\section*{The moving reaction front: premises}

Penetration theory describes the liquid on a scrubber packing as a succession of fresh elements. Each element meets the gas for a contact time $t_c$ and is then mixed back into the bulk. We apply this picture to hydrogen chloride absorbed by sodium hydroxide solution and write the neutralisation as
\begin{equation}
\mathrm{A}+n\,\mathrm{B}\longrightarrow\text{products},
\end{equation}
where A is the dissolved acid and B is the caustic. For $\mathrm{HCl}+\mathrm{NaOH}\to\mathrm{NaCl}+\mathrm{H_2O}$ we have $n=1$. The quantity sought is the enhancement factor $E$: the acid flux into the liquid, divided by the flux without reaction at the same surface concentration of acid and the same age of the element.

The model rests on five premises.
\begin{enumerate}
\item During contact the element is at rest, isothermal and semi-infinite. The depth $x\ge 0$ is measured from its surface, and the time $t$ from the start of contact.
\item At $t=0$ the element holds caustic at the uniform concentration $C_{B0}$ and no acid.
\item The gas holds the dissolved acid at the surface at a constant concentration $C_{Ai}>0$. Caustic does not cross the surface.
\item A and B each diffuse as a single solute by Fick's law, with constant diffusivities $D_A$ and $D_B$. The model contains no electrical coupling between ions and no effect of the products.
\item The reaction is irreversible and instantaneous, so A and B cannot coexist at any point.
\end{enumerate}

By the third and fifth premises, an acid layer $0<x<x_f(t)$ lies between the gas and the caustic. The reaction takes place on the plane $x=x_f(t)$, the front, and on either side of it one solute diffuses without reacting:
\begin{equation}
\frac{\partial C_A}{\partial t}=D_A\frac{\partial^2C_A}{\partial x^2}\quad(x<x_f),
\qquad
\frac{\partial C_B}{\partial t}=D_B\frac{\partial^2C_B}{\partial x^2}\quad(x>x_f).
\label{eq:diffusion}
\end{equation}
Both concentrations vanish at the front, so its motion sweeps up no solute. The diffusive fluxes arriving from the two sides must therefore stand in the stoichiometric ratio:
\begin{equation}
C_A=C_B=0,\qquad
-nD_A\frac{\partial C_A}{\partial x}=D_B\frac{\partial C_B}{\partial x}
\qquad\text{at }x=x_f.
\label{eq:balance}
\end{equation}
We express the results through two dimensionless groups, the diffusivity ratio and the stoichiometric excess of caustic:
\begin{equation}
r=\frac{D_A}{D_B},\qquad q=\frac{C_{B0}}{nC_{Ai}}.
\end{equation}

\section*{Two basis functions}

The premises contain no fixed length, so we look for profiles that depend on $x$ and $t$ through $\eta=x/(2\sqrt{Dt})$, where $D$ is the relevant diffusivity. For a profile $f(\eta)$ the diffusion equation becomes $f''+2\eta f'=0$. Its solutions are the linear combinations of two basis functions, the constant $1$ and the error function
\begin{equation}
\operatorname{erf}\eta=\frac{2}{\sqrt\pi}\int_0^\eta e^{-s^2}\,ds .
\end{equation}
The error function rises from zero at $\eta=0$ to one at infinity, and we write $\operatorname{erfc}\eta=1-\operatorname{erf}\eta$. All the fluxes below follow from the derivative
\begin{equation}
D\,\frac{\partial}{\partial x}\operatorname{erf}\eta=\sqrt{\frac{D}{\pi t}}\;e^{-\eta^2}.
\label{eq:derivative}
\end{equation}

Without reaction the acid profile is $C_{Ai}(1-\operatorname{erf}\eta)$ with $D=D_A$. Counting flux as positive into the liquid, we obtain the surface flux $N_0$ and its average over the contact time:
\begin{equation}
N_0(t)=C_{Ai}\sqrt{\frac{D_A}{\pi t}},\qquad
\bar N_0=k_LC_{Ai},\qquad
k_L=2\sqrt{\frac{D_A}{\pi t_c}}.
\label{eq:reference}
\end{equation}
Here $k_L$ is the liquid-side mass-transfer coefficient, and $N_0$ is the denominator of $E$.

\section*{The smallest model: one error function}

Let the two diffusivities be equal, $D_A=D_B=D$, and define the net acid concentration
\begin{equation}
u=C_A-\frac{C_B}{n}.
\end{equation}
Where $u$ is positive it equals $C_A$, and where it is negative it equals $-C_B/n$. By Eq.~\eqref{eq:diffusion}, $u$ obeys the same diffusion equation on both sides of the front. By Eq.~\eqref{eq:balance}, both $u$ and its slope are continuous there. The front has thus dropped out of the problem: one smooth profile covers the whole liquid, and the front is the place where this profile crosses zero.

The two basis functions bring two coefficients. These are fixed by $u=C_{Ai}$ at the surface and $u=-C_{B0}/n=-qC_{Ai}$ at great depth, which gives
\begin{equation}
u=C_{Ai}\left[1-(1+q)\operatorname{erf}\eta\right].
\label{eq:u}
\end{equation}
The zero lies at a fixed value $\eta=b$, so the front advances as the square root of time:
\begin{equation}
x_f=2b\sqrt{Dt},\qquad \operatorname{erf}b=\frac{1}{1+q}.
\label{eq:smallfront}
\end{equation}
Equation~\eqref{eq:derivative} gives the surface flux $N=(1+q)\,C_{Ai}\sqrt{D/(\pi t)}$. Dividing by $N_0$ and using Eq.~\eqref{eq:smallfront}, we find
\begin{equation}
E=1+q=\frac{1}{\operatorname{erf}b}.
\label{eq:smallE}
\end{equation}

The first form says that the reaction enlarges the driving difference from $C_{Ai}$ to $C_{Ai}+C_{B0}/n$. The second ties the enhancement to the position of the front: more caustic holds the front nearer the surface, so the acid falls from $C_{Ai}$ to zero over a shorter distance. Because $N$ and $N_0$ both vary as $t^{-1/2}$, their ratio is independent of time, and the mean flux over one contact is
\begin{equation}
\bar N=E\,k_LC_{Ai}.
\label{eq:mean}
\end{equation}

The same profile tells how much of the absorbed acid has been neutralised. By Eq.~\eqref{eq:derivative}, the acid flux at the front is $e^{-b^2}$ times that at the surface, at every instant. The fraction of the absorbed acid that is still free in the surface layer is therefore
\begin{equation}
\phi=1-e^{-b^2}.
\label{eq:free}
\end{equation}
Beyond the front, Eq.~\eqref{eq:u} gives the fractional depletion of the caustic:
\begin{equation}
1-\frac{C_B}{C_{B0}}=\frac{1+q}{q}\operatorname{erfc}\eta .
\label{eq:depletion}
\end{equation}

\section*{Numbers for a caustic scrubber}

Take a liquor with $C_{B0}=0.1$ mol/L of NaOH and $n=1$. We assume a surface acid concentration $C_{Ai}=0.01$ mol/L, a common diffusivity $D=3000~\mu\mathrm{m^2/s}$ and a short contact time $t_c=0.1$ s. These three values are parameters of a model scrubber, and the results that follow belong to that model.

The excess of caustic is $q=10$, so $E=11$, and Eq.~\eqref{eq:smallfront} gives $b=0.0807$. With $k_L=0.195$ mm/s, the mean acid flux rises from 0.00195 $\mathrm{mol\,m^{-2}\,s^{-1}}$ without reaction to 0.0215 $\mathrm{mol\,m^{-2}\,s^{-1}}$ with it.

At the end of contact the front stands at a depth of 2.80 $\mu$m, and the layer above it holds 0.65\% of the absorbed acid as free acid. The caustic is drawn from a much greater depth: by Eq.~\eqref{eq:depletion}, its depletion falls to one percent at 63.9 $\mu$m. The element thus consists of a thin acid skin on top of a broad zone of partly spent caustic.

\section*{The general statement: one error function on each side}

When $D_A\ne D_B$, the net acid $u$ no longer obeys a single diffusion equation, and each side needs its own pair of basis functions. There are now five unknowns: four coefficients and the constant $b$ in
\begin{equation}
x_f=2b\sqrt{D_At}.
\end{equation}
Four conditions fix the coefficients: the surface value of the acid, the deep value of the caustic, and the vanishing of each at the front. In the caustic's own variable, $x/(2\sqrt{D_Bt})$, the front lies at $b\sqrt r$. Hence
\begin{equation}
C_A=C_{Ai}\left[1-\frac{\operatorname{erf}\bigl(x/(2\sqrt{D_At})\bigr)}{\operatorname{erf}b}\right]\qquad(x<x_f),
\label{eq:CA}
\end{equation}
\begin{equation}
C_B=C_{B0}\left[1-\frac{\operatorname{erfc}\bigl(x/(2\sqrt{D_Bt})\bigr)}{\operatorname{erfc}(b\sqrt r)}\right]\qquad(x>x_f).
\end{equation}
The fifth condition is the flux balance of Eq.~\eqref{eq:balance}. By Eq.~\eqref{eq:derivative}, both of its sides carry the factor $1/\sqrt{\pi t}$, which cancels. A constant $b$ therefore satisfies the balance at all times if
\begin{equation}
nC_{Ai}\sqrt{D_A}\;\frac{e^{-b^2}}{\operatorname{erf}b}
=C_{B0}\sqrt{D_B}\;\frac{e^{-rb^2}}{\operatorname{erfc}(b\sqrt r)}.
\label{eq:front}
\end{equation}
The surface flux from Eq.~\eqref{eq:CA} is $N_0/\operatorname{erf}b$, so
\begin{equation}
E=\frac{1}{\operatorname{erf}b}.
\label{eq:E}
\end{equation}
Equations~\eqref{eq:front} and \eqref{eq:E} are the general result under the five premises. The acid profile has the same form as in the smallest model, so Eqs.~\eqref{eq:mean} and \eqref{eq:free} carry over with the new value of $b$.

To see that Eq.~\eqref{eq:front} determines $b$ uniquely, write it as
\begin{equation}
q=\sqrt r\;\frac{e^{-b^2}}{\operatorname{erf}b}\;g(b\sqrt r),
\qquad
g(z)=e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2-2zs}\,ds .
\label{eq:monotone}
\end{equation}
The integral shows that $g$ is positive and decreases from $g(0)=1$. The factor $e^{-b^2}/\operatorname{erf}b$ decreases from infinity to zero as $b$ grows. Each $q>0$ therefore has one positive root $b$. At fixed $r$ this root tends to zero as $q$ grows without bound, so large $q$ and large $E$ are the same limit.

\section*{Comparison with the smallest model}

Multiply Eq.~\eqref{eq:front} by $e^{b^2}\operatorname{erfc}(b\sqrt r)/(nC_{Ai}\sqrt{D_A})$ and use $\operatorname{erfc}=1-\operatorname{erf}$. With Eq.~\eqref{eq:E} this gives, for any $r$ and $q$,
\begin{equation}
E=\frac{\operatorname{erf}(b\sqrt r)}{\operatorname{erf}b}+\frac{q}{\sqrt r}\,e^{(1-r)b^2}.
\label{eq:split}
\end{equation}
At $r=1$ the first term is $1$ and the second is $q$, whatever the value of $b$. The general statement then reduces to Eq.~\eqref{eq:smallE}, term by term.

For other values of $r$, the dependence on $b$ drops out in the limit of large $E$. The series $\operatorname{erf}z=(2z/\sqrt\pi)(1-z^2/3+\dots)$ turns Eq.~\eqref{eq:split} into
\begin{equation}
E=\sqrt r\left[1+\frac{1-r}{3}\,b^2+O(b^4)\right]
+\frac{q}{\sqrt r}\left[1+(1-r)\,b^2+O(b^4)\right].
\label{eq:series}
\end{equation}
The leading terms form the large-enhancement formula
\begin{equation}
E_\infty=\sqrt r+\frac{q}{\sqrt r}
=\sqrt{\frac{D_A}{D_B}}+\frac{C_{B0}}{nC_{Ai}}\sqrt{\frac{D_B}{D_A}}.
\label{eq:limit}
\end{equation}
This is the result $1+q$ of the smallest model, with the acid term multiplied by $\sqrt r$ and the caustic term divided by it.

The size of the remainder follows from the same series. To leading order, Eq.~\eqref{eq:E} gives $b^2=\pi/(4E^2)$, and $q/\sqrt r$ equals $E$. The largest correction in Eq.~\eqref{eq:series} comes from the second bracket, and at fixed $r$
\begin{equation}
E_\infty-E=\frac{\pi(r-1)}{4E_\infty}+O\!\left(E_\infty^{-2}\right).
\label{eq:error}
\end{equation}

The sign of the difference can be fixed for every $q$. The error function is concave for positive arguments and vanishes at zero, so $(\operatorname{erf}z)/z$ decreases with $z$. For $r>1$ the first term of Eq.~\eqref{eq:split} is therefore less than $\sqrt r$, while the exponential makes the second less than $q/\sqrt r$. For $r<1$ both inequalities reverse. Thus $E_\infty$ overestimates $E$ when the acid diffuses faster than the caustic, underestimates it when the acid diffuses more slowly, and equals it in the smallest model.

For a numerical comparison, keep $D_A=3000~\mu\mathrm{m^2/s}$ and assume $D_B=2000~\mu\mathrm{m^2/s}$, so that $r=1.5$. The table keeps the caustic at 0.1 mol/L and takes four assumed surface concentrations of acid. Its values of $b$ and $E$ come from Eqs.~\eqref{eq:front} and \eqref{eq:E}.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$C_{Ai}$ (mol/L) & $q$ & $b$ & $E$ & $1+q$ & $E_\infty$ & $E_\infty-E$ & $\pi(r-1)/(4E_\infty)$\\
\hline
0.1 & 1 & 0.5083 & 1.895 & 2 & 2.041 & 0.1463 & 0.1924\\
0.02 & 5 & 0.1707 & 5.242 & 6 & 5.307 & 0.0649 & 0.0740\\
0.01 & 10 & 0.0951 & 9.351 & 11 & 9.390 & 0.0386 & 0.0418\\
0.001 & 100 & 0.0107 & 82.870 & 101 & 82.874 & 0.0047 & 0.0047\\
\hline
\end{tabular}
\end{center}

In each row $E_\infty$ lies above $E$, and the gap shrinks towards the prediction of Eq.~\eqref{eq:error} as $q$ grows. In the third row, which is the scrubber of the earlier example, the slower caustic lets the front reach 3.29 $\mu$m instead of 2.80 $\mu$m. The value $1+q$ is then too high by 18\%, and $E_\infty$ is too high by 0.41\%. Raising $q$ does not remove the error of $1+q$, because Eq.~\eqref{eq:limit} makes the ratio $(1+q)/E$ tend to $\sqrt r=1.22$.

How quickly does each approximation reach its limit as the excess of caustic grows? The plot shows the relative amounts by which $1+q$ and $E_\infty$ exceed the full result $E$ over the range of the table, at fixed $r=1.5$ and on logarithmic axes. The error of $1+q$ rises and levels off towards $\sqrt r-1$, or 22\%, whereas that of $E_\infty$ falls from 7.7\% to 0.0057\% and merges with the estimate $\pi(r-1)/(4E_\infty^2)$ that follows from Eq.~\eqref{eq:error}.

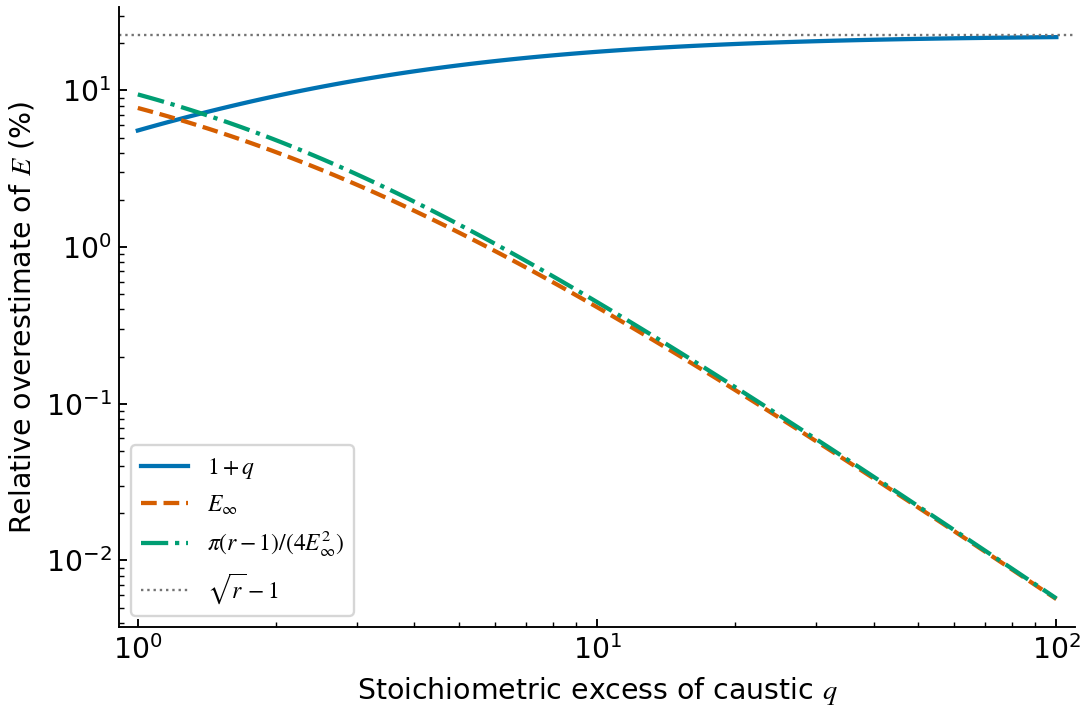

\section*{What sets the uptake}

Solving Eq.~\eqref{eq:monotone} for $1/\operatorname{erf}b$ and inserting it in Eq.~\eqref{eq:mean} gives the mean flux in terms of the caustic:
\begin{equation}
\bar N=\bar N_B\,\frac{e^{b^2}}{g(b\sqrt r)},
\qquad
\bar N_B=\frac{2C_{B0}}{n}\sqrt{\frac{D_B}{\pi t_c}}.
\label{eq:supply}
\end{equation}
Here $n\bar N_B$ is the mean flux of caustic towards a surface at which its concentration is held at zero. The factor multiplying $\bar N_B$ exceeds one and tends to one as $b\to0$. At large $E$, with the gas maintaining $C_{Ai}$ as the third premise requires, the uptake is therefore set by the diffusion of caustic to a front just below the surface.

For the model with unequal diffusivities, $\bar N_B=0.0160~\mathrm{mol\,m^{-2}\,s^{-1}}$. From the first row of the table to the last, $C_{Ai}$ falls by a factor of 100, while $\bar N$ falls from 0.0370 to 0.0162 $\mathrm{mol\,m^{-2}\,s^{-1}}$. The growth of $E$ down the table thus comes from the fall of the reference flux $k_LC_{Ai}$.

Starting from the third row, doubling the surface concentration of acid multiplies the mean flux by 1.12, whereas doubling the caustic concentration multiplies it by 1.88. The contact time does not appear in Eq.~\eqref{eq:front}, so it acts on the uptake through $k_L$. Cutting $t_c$ to a quarter leaves $E$ unchanged, halves the final depth of the front and doubles the mean flux per unit of wetted area.